\section*{Lifetime-vibrational interference and the collapse to direct Franck--Condon factors on detuning}

A molecule in the vibrational level $|0\rangle$ of its electronic ground state absorbs a photon of energy $\hbar\omega$. It passes through a core-excited state with vibrational levels $|n\rangle$ and emits an Auger electron, which leaves the ion in the vibrational level $|f\rangle$. The energies $E_n$ are measured from the initial level, and $\Gamma$ is the full width at half maximum of the core-excited state, as an energy. Let $H$ be its nuclear Hamiltonian, so that $H|n\rangle=E_n|n\rangle$, and define
\begin{equation}
E_v=\langle 0|H|0\rangle,\qquad \Omega=\hbar\omega-E_v,\qquad z=\Omega+\tfrac{i\Gamma}{2},\qquad \tau=\frac{\hbar}{|z|}=\frac{\hbar}{\sqrt{\Omega^2+\Gamma^2/4}} .
\label{defs}
\end{equation}
Three statements are to be derived:
\begin{equation}
\sigma_f\propto|F_f|^2,\qquad F_f=\sum_n\frac{\langle f|n\rangle\langle n|0\rangle}{\hbar\omega-E_n+i\Gamma/2},
\label{kh}
\end{equation}
\begin{equation}
\sum_f|F_f|^2=\sum_n\frac{|\langle n|0\rangle|^2}{(\hbar\omega-E_n)^2+\Gamma^2/4},
\label{sumrule}
\end{equation}
\begin{equation}
P_f\equiv\frac{\sigma_f}{\sum_{f'}\sigma_{f'}}\;\longrightarrow\;|\langle f|0\rangle|^2\qquad(|\Omega|\to\infty).
\label{collapse}
\end{equation}
The proportionality hides a factor that is the same for all $f$.

\subsection*{Shared premises}
\begin{itemize}
\item There is one core-excited electronic state, and $\Gamma>0$ is constant.
\item The excitation amplitude $D$ and the Auger amplitude $A$ depend neither on the nuclear coordinates nor on energy. Direct photoemission is left out.
\item The light is weak and monochromatic, and its absorbing part $e^{-i\omega t}$ alone is kept.
\item The levels $|f\rangle$ are stationary, form a complete orthonormal set and are all energetically open. The limit in (\ref{collapse}) is taken within this model.
\item $\sigma_f$ is integrated over the electron line of level $f$, and the electron continuum is normalised to energy.
\end{itemize}

\section*{Route 1: stationary states and closure}

\textbf{Step 1: the driven state.} The nuclear state $|X(t)\rangle$ in the core-excited state obeys
\begin{equation}
i\hbar\frac{d}{dt}|X\rangle=\left(H-\tfrac{i\Gamma}{2}\right)|X\rangle+D\,e^{-i\omega t}|0\rangle .
\end{equation}
With $D=0$ its squared norm falls as $e^{-\Gamma t/\hbar}$, which is the decay rate $\Gamma/\hbar$.

\emph{Predict: what time dependence remains once the transients have decayed?}

That of the drive. Setting $|X\rangle=e^{-i\omega t}|\chi\rangle$ gives
\begin{equation}
\left(\hbar\omega-H+\tfrac{i\Gamma}{2}\right)|\chi\rangle=D|0\rangle
\quad\Rightarrow\quad
|\chi\rangle=D\sum_n\frac{|n\rangle\langle n|0\rangle}{\hbar\omega-E_n+i\Gamma/2}.
\end{equation}
By the golden rule, this steady state feeds level $f$ at the rate
\begin{equation}
w_f=\frac{2\pi}{\hbar}|A|^2|\langle f|\chi\rangle|^2=\frac{2\pi}{\hbar}|AD|^2|F_f|^2 ,
\end{equation}
which is (\ref{kh}).

\textbf{Step 2: the cross terms.} Write $d_n=\hbar\omega-E_n+i\Gamma/2$. Squaring the amplitude gives
\begin{equation}
|F_f|^2=\sum_{n}\frac{|\langle f|n\rangle\langle n|0\rangle|^2}{|d_n|^2}
+\sum_{n\neq m}\frac{\langle m|f\rangle\langle f|n\rangle\,\langle n|0\rangle\langle 0|m\rangle}{d_n d_m^*}.
\end{equation}
The second sum is the lifetime-vibrational interference.

\emph{Predict: which factor decides the fate of the second sum when all $f$ are added?}

The index $f$ enters it through $\langle m|f\rangle\langle f|n\rangle$, and completeness gives
\begin{equation}
\sum_f\langle m|f\rangle\langle f|n\rangle=\langle m|n\rangle=\delta_{mn}.
\end{equation}
Every term with $n\neq m$ therefore sums to zero, while the first sum becomes (\ref{sumrule}). Interference moves intensity between final levels and leaves the total unchanged.

\textbf{Step 3: detuning.} Put $y_n=E_n-E_v$, so that $d_n=z-y_n$.

\emph{Predict: how can the direct overlap $\langle f|0\rangle$ be split off from $zF_f$?}

Use $z/(z-y_n)=1+y_n/(z-y_n)$ and the completeness of the $|n\rangle$:
\begin{equation}
zF_f=\langle f|0\rangle+r_f,\qquad r_f=\sum_n\langle f|n\rangle\frac{y_n}{z-y_n}\langle n|0\rangle .
\label{split}
\end{equation}
The argument of Step 2, applied to $r_f$, yields
\begin{equation}
\delta^2\equiv\sum_f|r_f|^2=\sum_n|\langle n|0\rangle|^2\frac{y_n^2}{(\Omega-y_n)^2+\Gamma^2/4}.
\label{delta}
\end{equation}
Each term tends to zero as $|\Omega|\to\infty$ and is at most $4|\langle n|0\rangle|^2y_n^2/\Gamma^2$. If $\sigma_E^2=\sum_n|\langle n|0\rangle|^2y_n^2$ is finite, dominated convergence gives $\delta\to0$. Hence $zF_f\to\langle f|0\rangle$ for each $f$. By the triangle inequality,
\begin{equation}
1-\delta\le|z|\Big(\sum_f|F_f|^2\Big)^{1/2}\le1+\delta ,
\end{equation}
so $|z|^2\sum_f|F_f|^2\to1$. Dividing $|zF_f|^2$ by this sum proves (\ref{collapse}).

For a photon energy below the lowest level $E_0$, every denominator in (\ref{delta}) is at least $(E_0-\hbar\omega)^2+\Gamma^2/4$, and therefore
\begin{equation}
\delta\le\delta_1=\frac{\sigma_E}{\sqrt{(E_0-\hbar\omega)^2+\Gamma^2/4}} .
\label{bound1}
\end{equation}

\section*{Route 2: a wave packet and its clock}

\textbf{Step 1: add up the delays.} Let absorption occur at $t_1$ and Auger emission at $t_2>t_1$. With $\varepsilon_f$ the energy of the ion in level $f$ and $E$ that of the electron, second-order time-dependent perturbation theory gives the amplitude
\begin{equation}
c_f(E)=\frac{AD}{(i\hbar)^2}\int dt_2\,e^{i(\varepsilon_f+E)t_2/\hbar}\int_{-\infty}^{t_2}dt_1\,
\langle f|e^{-i(H-i\Gamma/2)(t_2-t_1)/\hbar}|0\rangle\,e^{-i\omega t_1}.
\end{equation}

\emph{Predict: which variable separates the two integrals?}

The delay $t=t_2-t_1$. The inner integral becomes $i\hbar\,e^{-i\omega t_2}F_f$ with
\begin{equation}
F_f=\frac{1}{i\hbar}\int_0^\infty dt\,e^{i\omega t-\Gamma t/2\hbar}\,\langle f|e^{-iHt/\hbar}|0\rangle .
\label{time}
\end{equation}
The squared modulus of the $t_2$ integral over a long window $T$ tends to $2\pi\hbar T\,\delta(\varepsilon_f+E-\hbar\omega)$. Integrating over $E$ and dividing by $T$ leaves the rate $(2\pi/\hbar)|AD|^2|F_f|^2$. Inserting the levels $|n\rangle$ into (\ref{time}) and integrating each exponential returns (\ref{kh}).

\textbf{Step 2: the total from an autocorrelation.} Sum $|F_f|^2$ over the complete set of $f$ before any level $|n\rangle$ is introduced. With $C(s)=\langle0|e^{-iHs/\hbar}|0\rangle$,
\begin{equation}
\sum_f|F_f|^2=\frac1{\hbar^2}\int_0^\infty\!\!dt\int_0^\infty\!\!dt'\,e^{i\omega(t-t')-\Gamma(t+t')/2\hbar}\,C(t-t').
\end{equation}

\emph{Predict: what is left after integrating at fixed $s=t-t'$?}

For $s>0$ the integral over $t'$ gives $(\hbar/\Gamma)e^{-\Gamma s/2\hbar}$. The region $s<0$ supplies the complex conjugate, so
\begin{equation}
\sum_f|F_f|^2=\frac{2}{\hbar\Gamma}\,\mathrm{Re}\int_0^\infty ds\,e^{i\omega s-\Gamma s/2\hbar}\,C(s).
\label{auto}
\end{equation}
Since $C(s)=\sum_n|\langle n|0\rangle|^2e^{-iE_ns/\hbar}$ is a single sum over levels, (\ref{auto}) contains no cross terms. Each exponential contributes a Lorentzian, and (\ref{sumrule}) follows.

\textbf{Step 3: the clock.} Remove the mean phase by setting $|\psi(t)\rangle=e^{-i(H-E_v)t/\hbar}|0\rangle$. Then
\begin{equation}
F_f=\frac1{i\hbar}\int_0^\infty dt\,e^{izt/\hbar}\langle f|\psi(t)\rangle,\qquad
\left|\int_0^\infty dt\,e^{izt/\hbar}\right|=\left|\frac{i\hbar}{z}\right|=\tau .
\end{equation}
Thus $\tau$ is the modulus of the integral of the damped phase factor over all delays. The damping factor $e^{-\Gamma t/2\hbar}$ does not depend on $\Omega$: detuning shortens $\tau$ by dephasing the contributions of different delays, and the decay rate stays $\Gamma/\hbar$.

\emph{Predict: which operation brings out the packet at $t=0$, before it has moved?}

Integration by parts. Two of them give
\begin{equation}
zF_f=\langle f|0\rangle+\frac{i\hbar}{z}\left[\langle f|\dot\psi(0)\rangle+\int_0^\infty dt\,e^{izt/\hbar}\langle f|\ddot\psi(t)\rangle\right].
\label{parts}
\end{equation}
Here $\|\dot\psi(0)\|=\sigma_E/\hbar$ and $\|\ddot\psi(t)\|=M/\hbar^2$ at every $t$, with $M=\|(H-E_v)^2|0\rangle\|$. The damping integrates to $2\hbar/\Gamma$, so the vector of all corrections has a norm of at most
\begin{equation}
\delta_2=\frac{\tau}{\hbar}\left(\sigma_E+\frac{2M}{\Gamma}\right).
\label{bound2}
\end{equation}
It vanishes with $\tau$ for either sign of $\Omega$. The amplitudes $zF_f$ then tend to $\langle f|0\rangle$ in norm, their squared moduli sum to a value that tends to 1, and (\ref{collapse}) follows.

\section*{What each route assumes}

Both routes use all the shared premises. Beyond them:
\begin{itemize}
\item \textbf{Route 1} assumes a steady state and a complete set of levels $|n\rangle$; a continuous part of the spectrum turns the sums into integrals. Its proof of the collapse uses a finite energy variance $\sigma_E^2$. The bound (\ref{bound1}) also needs $\hbar\omega<E_0$.
\item \textbf{Route 2} assumes a long exposure window and uses the levels $|n\rangle$ merely to rewrite its time integrals as (\ref{kh}) and (\ref{sumrule}). Its proof of the collapse needs a finite $M$, a stronger condition than a finite $\sigma_E$, and its bound (\ref{bound2}) holds on both sides of the resonance.
\end{itemize}

\section*{Work it through: a model diatomic}

Take a model of the N$_2$ N\,$1s\to\pi^*$ kind with an assumed width $\Gamma=0.115$ eV and an assumed vibrational spacing $\epsilon=0.235$ eV, the same in all three electronic states. The potentials are harmonic. Measured from the core-excited minimum, the ground and final minima lie at $\sqrt2\,\ell\alpha$ and $\sqrt2\,\ell\beta$, where $\ell=\hbar/\sqrt{\mu\epsilon}$ and $\mu$ is the reduced mass. The assumed displacements are $\alpha=0.7$ and $\beta=-0.4$.

Let $a$ be the lowering operator of the core-excited oscillator. Then $|0\rangle$ is its coherent state with eigenvalue $\alpha$, and $\langle f|=\langle\beta|(a-\beta)^f/\sqrt{f!}$, where $\langle\beta|$ belongs to the coherent state with eigenvalue $\beta$. With $w=e^{-i\epsilon t/\hbar}$,
\begin{equation}
\langle f|e^{-i(H-E_0)t/\hbar}|0\rangle=e^{-(\alpha^2+\beta^2)/2}\,e^{\alpha\beta w}\,\frac{(\alpha w-\beta)^f}{\sqrt{f!}} .
\end{equation}
The coefficient of $w^n$ is $\langle f|n\rangle\langle n|0\rangle$. At $w=1$ the squared modulus is the direct factor
\begin{equation}
|\langle f|0\rangle|^2=e^{-(\alpha-\beta)^2}\frac{(\alpha-\beta)^{2f}}{f!} .
\end{equation}
The level populations $|\langle n|0\rangle|^2$ form a Poisson distribution of mean $\alpha^2$. Hence $E_v=E_0+\alpha^2\epsilon$, $\sigma_E=\alpha\epsilon$ and $M=\epsilon^2\sqrt{3\alpha^4+\alpha^2}$.

\emph{Predict: if the cross terms are struck out on resonance, can every final level lose intensity?}

No, because (\ref{sumrule}) fixes the total. The table gives shares of the total. Its resonant columns have $\hbar\omega=E_1$, and its detuned column has $\Omega=-5$ eV.

\begin{center}
\begin{tabular}{ccccc}
\hline
$f$ & resonant $P_f$ & cross terms struck out & detuned $P_f$ & $|\langle f|0\rangle|^2$\\
\hline
0 & 0.151 & 0.208 & 0.320 & 0.298\\
1 & 0.582 & 0.549 & 0.364 & 0.361\\
2 & 0.227 & 0.211 & 0.208 & 0.218\\
3 & 0.035 & 0.030 & 0.079 & 0.088\\
4 and above & 0.005 & 0.003 & 0.029 & 0.035\\
\hline
\end{tabular}
\end{center}

In this model at $\hbar\omega=E_1$, interference takes intensity from $f=0$ and adds to $f=1$.

The scattering time is 11.4 fs at $\Omega=0$ and 0.132 fs at the chosen detuning, against a vibrational period $2\pi\hbar/\epsilon$ of 17.6 fs. At that detuning the correction norm is $\delta=0.0316$. It respects both bounds, $\delta_1=0.0337$ and $\delta_2=0.244$, and the detuned profile has moved from the resonant shares towards the direct Franck--Condon factors.

As the photon energy is lowered, the shares of $f=0$, 1 and 2 settle on their direct Franck--Condon factors, the horizontal lines, and $f=1$ overtakes $f=0$ on the way. The curves show $P_f$ against $-\Omega$ on a logarithmic scale, with $\Gamma=0.115$ eV, $\epsilon=0.235$ eV, $\alpha=0.7$ and $\beta=-0.4$ held fixed. Their left end lies close to $\hbar\omega=E_0$, where $f=0$ takes most of the intensity.

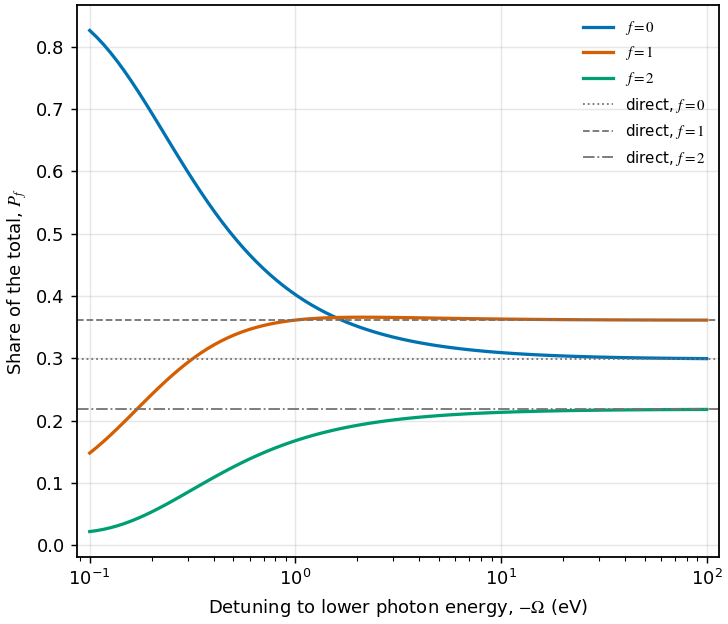

